# Dielectric relaxation limit in a two-cell source

A decoupled time step first solves Poisson's equation with the old electron density, then solves the continuity equation implicitly with that old field. Two cells suffice to find its stability limit in closed form.

## Model

Take an n-type silicon source region with donor density $N$ = 10²⁰ cm⁻³ at 300 K. Donors are fully ionised; holes and recombination are omitted. The model has an assumed constant mobility $\mu$ = 100 cm²/(V s), an assumed constant diffusion coefficient $D$ = 5 cm²/s and two cells of assumed width $h$ = 10 nm. The relative permittivity is 11.7 (compiled value, Ioffe Institute), so $\varepsilon$ is this value times $\varepsilon_0$.

The outer faces carry no flux and no field. The cell densities at step $m$ are

$$n_1^m=N+a^m,\qquad n_2^m=N-a^m .$$

With $q>0$ and $x$ pointing from cell 1 to cell 2, Gauss's law for cell 1 gives the field at the middle face:

$$E^m=-\frac{q h a^m}{\varepsilon}.$$

The electron particle flux from cell 1 to cell 2 uses the mean density at the face:

$$F=-\mu E^m\,\frac{n_1^{m+1}+n_2^{m+1}}{2}+D\,\frac{n_1^{m+1}-n_2^{m+1}}{h}.$$

## Closed solution

The closed box conserves electrons, so the mean density stays $N$. The balance $h(a^{m+1}-a^m)/\Delta t=-F$ becomes

$$\frac{a^{m+1}-a^m}{\Delta t}=-\frac{a^m}{\tau_d}-\frac{2D}{h^2}a^{m+1},\qquad \tau_d=\frac{\varepsilon}{q\mu N}.$$

Hence, without linearisation,

$$g=\frac{a^{m+1}}{a^m}=\frac{1-\Delta t/\tau_d}{1+DK^2\Delta t},\qquad K^2=\frac{2}{h^2}.$$

Since $g<1$ for $\Delta t>0$, growth requires $g<-1$. For $DK^2\tau_d<1$, the condition $|g|\le1$ therefore reads

$$\Delta t\le\frac{2\tau_d}{1-DK^2\tau_d}.$$

For $DK^2\tau_d\ge1$ there is no upper limit.

## Numbers

Here $\tau_d$ = 0.647 fs and $DK^2\tau_d$ = 0.00647. The two-cell limit is 1.302 fs, compared with $2\tau_d$ = 1.293 fs.

If Poisson's equation is instead solved together with continuity, $a^m/\tau_d$ becomes $a^{m+1}/\tau_d$, and the factor is

$$g_c=\frac{1}{1+\Delta t/\tau_d+DK^2\Delta t}.$$

It lies between 0 and 1 for every $\Delta t>0$.

| $\Delta t$ (fs) | $g$, lagged field | $g_c$, coupled |
|---:|---:|---:|
| 0.5 | 0.226 | 0.562 |
| 1 | −0.541 | 0.391 |
| 2 | −2.05 | 0.243 |

In the last row the lagged charge changes sign and grows at each step, although the continuity solve is implicit.

Lagging the field drives the amplification factor $g$ steadily down through zero and past −1 as $\Delta t$ increases, whereas the coupled factor $g_c$ stays positive. Both are plotted for the two-cell source with $N$ = 10²⁰ cm⁻³, $\mu$ = 100 cm²/(V s), $D$ = 5 cm²/s and $h$ = 10 nm. The lagged curve crosses −1 at the two-cell limit, $\Delta t$ = 1.302 fs.

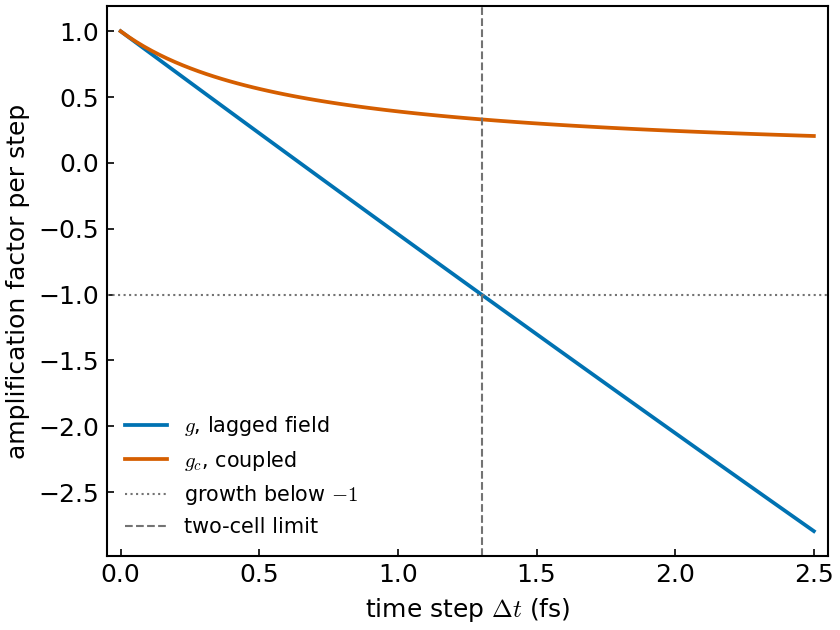

## Comparison with the general statement

In a continuous uniform region, linearise about $n=N$, $E=0$. A charge mode $\cos kx$ then has

$$g(k)=\frac{1-\Delta t/\tau_d}{1+Dk^2\Delta t}.$$

On equal cells, the second difference replaces $k^2$ by

$$K^2=\frac{4}{h^2}\sin^2\frac{kh}{2}.$$

The two-cell mode has $kh=\pi/2$, which returns $K^2=2/h^2$.

As $k\to0$, the step limit tends to $2\tau_d$. Thus $\Delta t\le2\tau_d$ prevents growth of every mode. A larger step amplifies all continuum modes with

$$k^2<\frac{1}{D}\left(\frac{1}{\tau_d}-\frac{2}{\Delta t}\right).$$

At $\Delta t$ = 2 fs, these are the wavelengths above 6.01 nm. Mesh refinement leaves this long-wavelength limit unchanged, because $\tau_d$ does not contain $h$.